# Two estimates of a trap density that agree

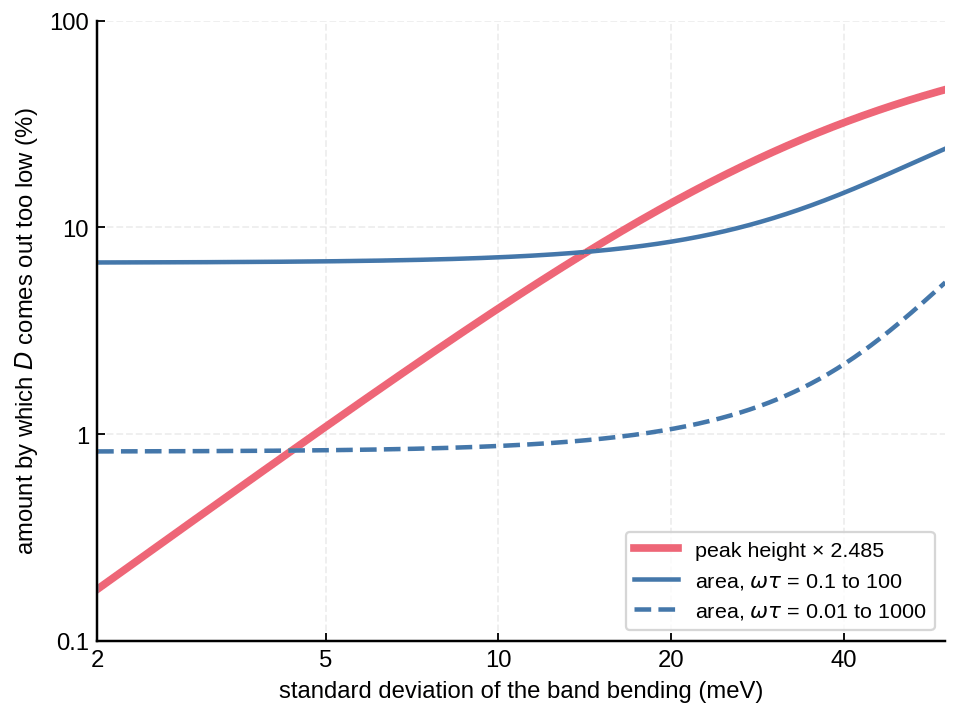

Traps at a semiconductor–insulator interface dissipate energy under an alternating voltage. Their density $D$ follows from the loss per cycle plotted against log frequency: from the peak height, or from the area under the curve. The errors here are calculated for 300 K, constant $D$ and a Gaussian spread of band bending; $\omega$ is angular frequency and $\tau$ the capture time at mean bending.

**Task.** Using shape alone, name the cause of each error at the left edge: uneven bending or missing frequencies. Then find the sample for which the peak and the narrower-range area give the same $D$. Is that $D$ right?

**Reasoning.** The blue curves level off, so their error survives when the bending becomes uniform: the missing tails cause it. The red line keeps falling, about fourfold from 10 to 5 meV. This is a quadratic law: in a symmetric spread the first-order shifts cancel, and the peak's curvature sets the loss.

The sample lies where red meets solid blue; read its spread below that crossing. Both estimates are about 8% low, so the true $D$ is $1/0.92\approx1.09$ times the shared value.

Now go straight down to the dashed curve. Widening the frequency range lifts the area estimate by about $0.99/0.92-1\approx8\%$ and leaves the peak estimate unchanged. The better measurement ends the agreement.